Survival condition for a semipolar facet between c and m planes

Result

A convex crystal is bounded by a c plane and an m plane, which advance along their normals at the rates v_c and v_m. A semipolar facet s lies between them, in the same zone. Its normal is inclined by θ from the c normal, and it advances at v_s. The length of this facet in cross-section grows without bound if and only if

v_s < v_c cosθ + v_m sinθ.

At equality the facet keeps its initial length. If v_s is larger than the right-hand side, the facet vanishes after a finite time. The derivation uses geometry and constant growth rates.

1. Premises and conventions

The crystal is a GaN stripe on a masked substrate, long enough that its cross-section is the same everywhere along it. A minus sign in front of a Miller index stands for a bar over that index.

Zone. The top is the c plane (hkil) with h = k = i = 0 and l = 1, the upright sidewall is (10-10) and the inclined facet is (10-11). A direction [uvtw] lies in a plane (hkil) if hu + kv + it + lw = 0. For [-12-10] this sum is zero for all three planes. They therefore share this direction as zone axis, and the stripe runs along it. All three normals lie in the plane of the cross-section, so the problem is two-dimensional.

Coordinates. The x axis points along the normal of the right-hand m plane and the z axis along the normal of the c plane. The mask surface is z = 0, and the stripe is symmetric about x = 0. The outward unit normals on the right-hand side are

n_c = (0, 1), n_m = (1, 0), n_s = (sinθ, cosθ), with 0 < θ < π/2.

Distances. Let h_c, h_m and h_s be the distances of the three planes from the origin, measured along their normals. The planes are

c: z = h_c
m: x = h_m
s: x sinθ + z cosθ = h_s.

Growth. The following is assumed.

(a) Each facet stays flat and advances along its normal at a constant positive rate, so that h_i(t) = h_i(0) + v_i t for i = c, m, s.
(b) Left and right sidewalls have the same rates.
(c) No other orientation appears, and nothing grows from the mask itself.
(d) At t = 0 all three distances are positive and all three kinds of facet are present with non-zero length.

The cross-section is the set of points that lie on the inner side of every plane and above the mask:

0 ≤ z ≤ h_c, |x| ≤ h_m, |x| sinθ + z cosθ ≤ h_s. (1)

An intersection of half-planes is convex, so (1) describes a convex crystal. Section 4 shows that (1) stays correct after a facet has vanished.

2. Where the facets meet

It is enough to treat the right-hand half, x ≥ 0.

The c and s planes meet where z = h_c. Inserting this into the equation of the s plane gives the x coordinate of that edge:

x₁ = (h_s − h_c cosθ) / sinθ. (2)

The m and s planes meet where x = h_m. The z coordinate of that edge is

z₂ = (h_s − h_m sinθ) / cosθ. (3)

While all facets are present, x₁ is the half-length of the c facet and z₂ is the height of the m facet.

Without the inclined facet, the c and m planes would meet at the corner K = (h_m, h_c). The distance of K from the origin, measured along n_s, is K·n_s = h_c cosθ + h_m sinθ. The s plane lies at h_s along the same normal. Define the difference as the cut depth:

D = h_c cosθ + h_m sinθ − h_s. (4)

If D > 0, the s plane passes inside K and cuts the corner off. If D = 0, the three planes meet in one line. If D < 0, the s plane passes outside the corner and does not touch the crystal.

Equations (2) to (4) give two relations that are used repeatedly:

h_m − x₁ = D / sinθ, (5)
h_c − z₂ = D / cosθ. (6)

The first follows from h_m − x₁ = (h_m sinθ − h_s + h_c cosθ)/sinθ. The second follows in the same way from (3).

3. Length of the inclined facet

The piece cut off at K is a right triangle. By (5) and (6) its legs are D/sinθ and D/cosθ. Its hypotenuse is the inclined facet, so the length ℓ of the facet is

ℓ = √(D²/sin²θ + D²/cos²θ) = D √(cos²θ + sin²θ) / (sinθ cosθ) = D / (sinθ cosθ). (7)

The positive root is taken because D > 0 while the facet is present.

By premise (a), each distance in (4) is linear in time. Hence

D(t) = D(0) + u t, with u = v_c cosθ + v_m sinθ − v_s, (8)

and, as long as all three kinds of facet are present,

dℓ/dt = (v_c cosθ + v_m sinθ − v_s) / (sinθ cosθ). (9)

The denominator is positive for 0 < θ < π/2. The sign of dℓ/dt is therefore the sign of u.

Check by area. The right-hand half of the cross-section is a rectangle minus the cut triangle, with area

A = h_c h_m − D² / (2 sinθ cosθ). (10)

Differentiating with respect to each distance, and using (5) to (7), gives

∂A/∂h_c = h_m − D/sinθ = x₁,
∂A/∂h_m = h_c − D/cosθ = z₂,
∂A/∂h_s = D/(sinθ cosθ) = ℓ.

The chain rule then yields

dA/dt = v_c x₁ + v_m z₂ + v_s ℓ.

The area grows by the sum of facet length times normal rate. This is the amount that the advancing facets add, so (7) is consistent with the conservation of deposited material.

4. From the growth rate to long times

Equation (9) holds while all facets are present. A statement about long times also has to cover the case in which the c or the m facet vanishes first.

Step 1: which facets are present. The top edge of region (1) lies at z = h_c and extends to the smaller of h_m and x₁. Since h_m > 0, the c facet has non-zero length exactly when x₁ > 0. In the same way, the m facet has non-zero height exactly when z₂ > 0.

Step 2: the inclined facet in general. On the s plane, a step dx corresponds to a length dx/cosθ. Points of this plane belong to the right-hand half of the crystal if four conditions hold:

x ≥ 0, from the symmetry plane;
x ≥ x₁, from z ≤ h_c;
x ≤ h_m, from the m plane;
x ≤ h_s/sinθ, from z ≥ 0.

The available interval runs from max(0, x₁) to min(h_m, h_s/sinθ). For any numbers, min(a, b) − max(p, r) is the smallest of the four differences a − p, a − r, b − p and b − r. Dividing these by cosθ and using (2) and (5) gives

ℓ = min{ h_m/cosθ, h_c/sinθ, h_s/(sinθ cosθ), D/(sinθ cosθ) }, (11)

where a negative value means that the facet is absent. The first three entries are positive at all times, because the distances start positive and grow. The inclined facet is therefore present exactly when D > 0, whether or not the other facets still exist.

Step 3: a lost facet stays lost. The quantities x₁, z₂ and D are linear functions of time, and premise (d) makes all three positive at t = 0. A linear function that starts positive can change sign at most once. A facet that has vanished therefore does not return in region (1). Its plane stays outside the crystal or touches it at most along an edge, while the remaining facets continue at their own rates. Region (1) thus describes the growing crystal at all times.

Step 4: the three cases. Let ℓ₀ be the initial length of the inclined facet. Since all facets are present at t = 0, ℓ₀ = D(0)/(sinθ cosθ).

Case u > 0. All four entries of (11) increase linearly with time. The facet persists, and its length grows without bound.

Case u = 0. The last entry of (11) is constant and equals ℓ₀. It is the smallest entry at t = 0, and the other three increase. The facet persists with ℓ = ℓ₀, but its share of the growing outline tends to zero.

Case u < 0. The cut depth reaches zero at the time

t_v = D(0)/(−u) = ℓ₀ sinθ cosθ / (v_s − v_c cosθ − v_m sinθ), (12)

and the facet is absent from then on.

Unbounded growth of the facet is therefore equivalent to u > 0, which is

v_s < v* with v* = v_c cosθ + v_m sinθ. (13)

The initial distances do not enter (13). They set how long a losing facet takes to vanish.

5. What happens to the neighbours

Differentiating (2) and (3) gives the rates at which the neighbouring facets change while all facets are present:

dx₁/dt = (v_s − v_c cosθ) / sinθ, (14)
dz₂/dt = (v_s − v_m sinθ) / cosθ. (15)

Write a = v_c cosθ and b = v_m sinθ. Then

the c facet expands if v_s > a,
the m facet expands if v_s > b,
the inclined facet expands if v_s < a + b.

The survival threshold of the inclined facet is the sum of the two thresholds of its neighbours. Since a and b are both positive, the larger of them lies below a + b. There is therefore a window

max(a, b) < v_s < a + b (16)

in which all three kinds of facet expand together.

Below this window, the inclined facet still persists, but it removes at least one neighbour, apart from the limiting case v_s = max(a, b). If v_s < a, the half-length x₁ falls to zero and the two inclined facets meet in a ridge at x = 0. If v_s < b, the height z₂ falls to zero and the inclined facet reaches the mask. If both inequalities hold, the cross-section ends as a triangle.

Above the window, v_s > a + b exceeds both a and b. Both neighbours then expand until they meet and close over the inclined facet.

6. Reading the threshold

Comparison with the slower neighbour. Let v_min be the smaller of v_c and v_m. Then v* ≥ v_min (cosθ + sinθ). Since (cosθ + sinθ)² = 1 + 2 sinθ cosθ > 1, it follows that v* > v_min. A facet that is no faster than the slower of its two neighbours therefore survives at every inclination between them.

Dependence on inclination. Define θ₀ by tanθ₀ = v_m/v_c, with 0 < θ₀ < π/2. The addition theorem for the cosine gives

v* = √(v_c² + v_m²) cos(θ − θ₀). (17)

The corner K moves with the velocity (v_m, v_c), whose direction is inclined by θ₀ from the c normal. The threshold v* is the component of this velocity along n_s. It is largest for a facet whose normal points along the path of the corner.

A concave corner. The sign of the criterion depends on convexity. Consider the corner between a c-plane floor and an m-plane wall that grow towards the same open space. The open space is now the region x > h_m, z > h_c, x sinθ + z cosθ > h_s. An inclined facet in this corner runs from x = h_m to x = x₁, with x₁ > h_m. By (5) its length is

(x₁ − h_m)/cosθ = −D/(sinθ cosθ),

and its rate of change is −u/(sinθ cosθ). While the floor and the wall are both present, the facet expands if v_s > v* and shrinks if v_s < v*. The threshold is the same, and the inequality is reversed.

7. Numerical illustration: the {10-11} facet of GaN at 62°

The inclination θ = 62° is given. The growth rates and initial sizes below are assumed parameters of a model stripe, so the results belong to this model.

Assumed rates: v_c = 0.5 nm/s, v_m = 0.25 nm/s and v_s = 0.3 nm/s.
Assumed initial sizes: h_c = 1000 nm, h_m = 1500 nm and ℓ₀ = 100 nm.

Starting state. Equations (4) and (7) give h_s(0) = h_c(0) cosθ + h_m(0) sinθ − ℓ₀ sinθ cosθ = 1752 nm. The initial half-length of the c facet is then 1453 nm, and the initial height of the m facet is 912 nm. Both are positive, as premise (d) requires.

Threshold. The two terms of (13) are

v_c cosθ = 0.235 nm/s,
v_m sinθ = 0.221 nm/s,

and their sum is v* = 0.455 nm/s.

Survival. The assumed v_s lies below v*, so the {10-11} facet survives. It also exceeds each of the two terms separately, so the stripe is inside window (16) and all three kinds of facet expand. From (9), (14) and (15) the rates are

dℓ/dt = 0.375 nm/s,
dx₁/dt = 0.0739 nm/s,
dz₂/dt = 0.169 nm/s.

After a growth time of 3600 s, the inclined facet has grown from 100 nm to 1450 nm.

Extinction. Now let the inclined facet advance at an assumed 0.5 nm/s, with all other inputs unchanged. This rate lies above v*, and (9) gives dℓ/dt = −0.107 nm/s. By (12) the facet vanishes after 931 s, and from then on the c and m planes meet directly.

The survival threshold v* of the inclined facet is compared with the expansion thresholds v_c cosθ and v_m sinθ of its two neighbours as the inclination varies, with v_c = 0.5 nm/s and v_m = 0.25 nm/s held fixed. Window (16), in which all three kinds of facet expand, lies between the v* curve and the higher of the other two. At θ = 62°, the point at v_s = 0.3 nm/s lies inside this window and the point at 0.5 nm/s lies above it.

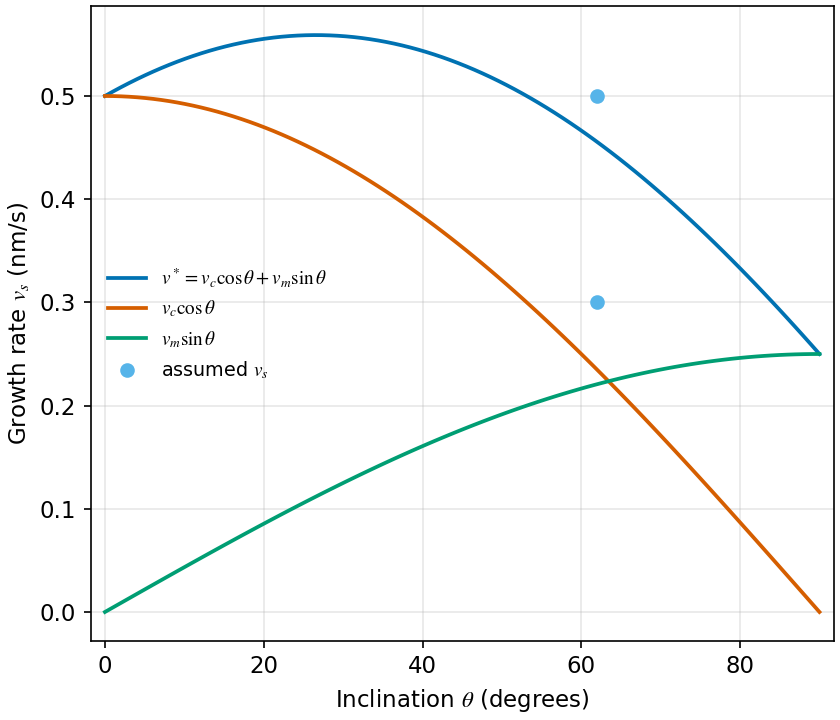

